Isotope response of low-bias hydrogen desorption from Si(100)

Hydrogen (H) and deuterium (D) desorb from a model Si(100) surface under a tunnelling current I. How does the lifetime ratio ρ = τ_D/τ_H respond if the current, the relaxation rates or the excitation probability is changed?

**The ladder**

Each bond j = H, D is a harmonic ladder climbed one level at a time, and it breaks on reaching level N_j. An electron excites the lowest step with probability S_j, at the rate g_j = S_j I/e, where e is the elementary charge. The step n → n+1 has rate (n+1)g_j. The step n → n−1 has rate n(w_j + g_j), where w_j is the relaxation rate. The surface is cold, so there is no thermal excitation.

Drop the index j. The mean time T_n for first passage from n to n+1 obeys

(n+1)g T_n = 1 + n(w + g)T_(n−1), so T_n = [(1 + w/g)^(n+1) − 1]/[(n+1)w].

Summing from the ground level gives

τ = Σ_(m=1..N) [(1 + w/g)^m − 1]/(m w).

For g/w → 0 at fixed N the term m = N dominates, and τ → (w/g)^N/(N w). Hence

ρ = [N_H w_H/(N_D w_D)] · [e w_D/(S_D I)]^N_D / [e w_H/(S_H I)]^N_H.

For equal prefactors, N_H w_H = N_D w_D, the first bracket is 1. In either case ρ ∝ I^−(N_D − N_H), with S_j and w_j independent of I.

With equal force constants, a stationary silicon partner and m_D = 2m_H, the deuterium quantum is smaller by √2. For equal depth above the ground level, N_D is therefore √2 N_H, rounded up to a whole level. An assumed N_H = 7 gives √2 N_H = 9.90, so N_D = 10.

**Prediction by reasoning**

In the weak-drive limit the desorption rate is 1/τ = N g (g/w)^(N−1): N excitations compete with relaxation at N−1 excited levels.

1. Double I. Deuterium gains three more factors of 2 than hydrogen, so ρ falls by 2³.
2. Double both w_H and w_D. Deuterium has three more excited levels that relax, so ρ rises by 2³.
3. Multiply S_D alone by 1.2. All ten deuterium excitations speed up, so ρ falls by the tenth power of this factor.
4. Multiply w_D alone by 1.2. Nine excited levels lose population, so ρ rises by the ninth power.

**Calculation**

Take I = 0.1 nA and the assumed values S_H = S_D = 0.001, w_H = 10⁸ s⁻¹ and w_D = 7 × 10⁷ s⁻¹. These make the prefactors equal. The drive is weak: N_D g_D/w_D = 0.0892. The limiting formula gives τ_H = 3.87 × 10⁶ s, τ_D = 4.50 × 10¹¹ s and ρ = 1.16 × 10⁵.

The table lists the new ρ divided by the old one. The last column uses the complete sum for τ instead of its weak-drive limit.

| Change | Sign | Weak-drive limit | Complete sum |
|---|---|---|---|
| I doubled | − | 0.125 | 0.131 |
| w_H and w_D doubled | + | 8 | 7.81 |
| S_D × 1.2 | − | 0.162 | 0.165 |
| w_D × 1.2 | + | 5.16 | 5.08 |

Both columns confirm the predicted signs. Doubling the current lowers the isotope ratio although it shortens both lifetimes: the longer ladder responds more strongly to the same change in drive.

The isotope ratio ρ falls throughout the plotted range of current, but at high current the complete sum flattens and stays above 1, while the weak-drive limit drops below 1. At low current the two curves merge. Both are drawn against I for N_H = 7 and N_D = 10, with S_H = S_D = 0.001, w_H = 10⁸ s⁻¹ and w_D = 7 × 10⁷ s⁻¹ held fixed.

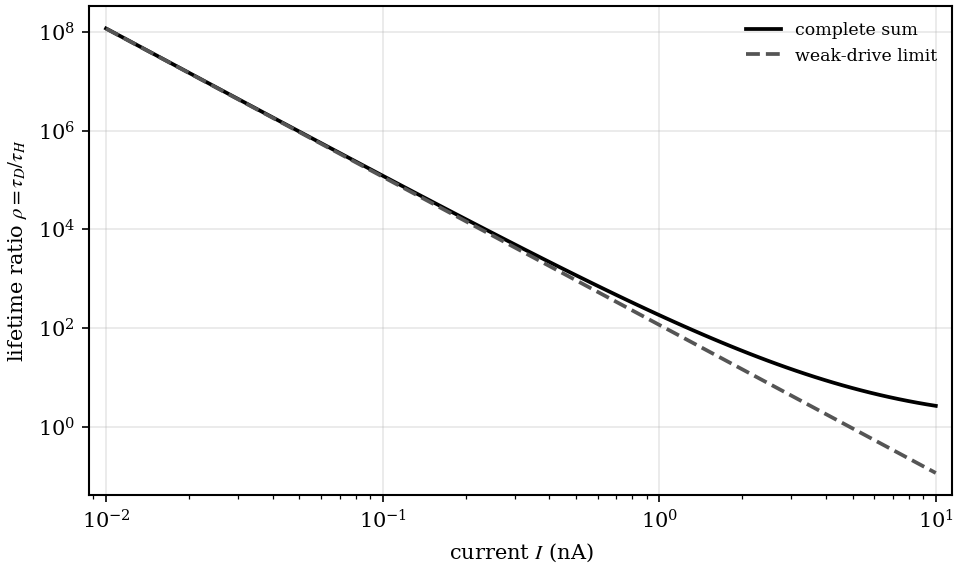

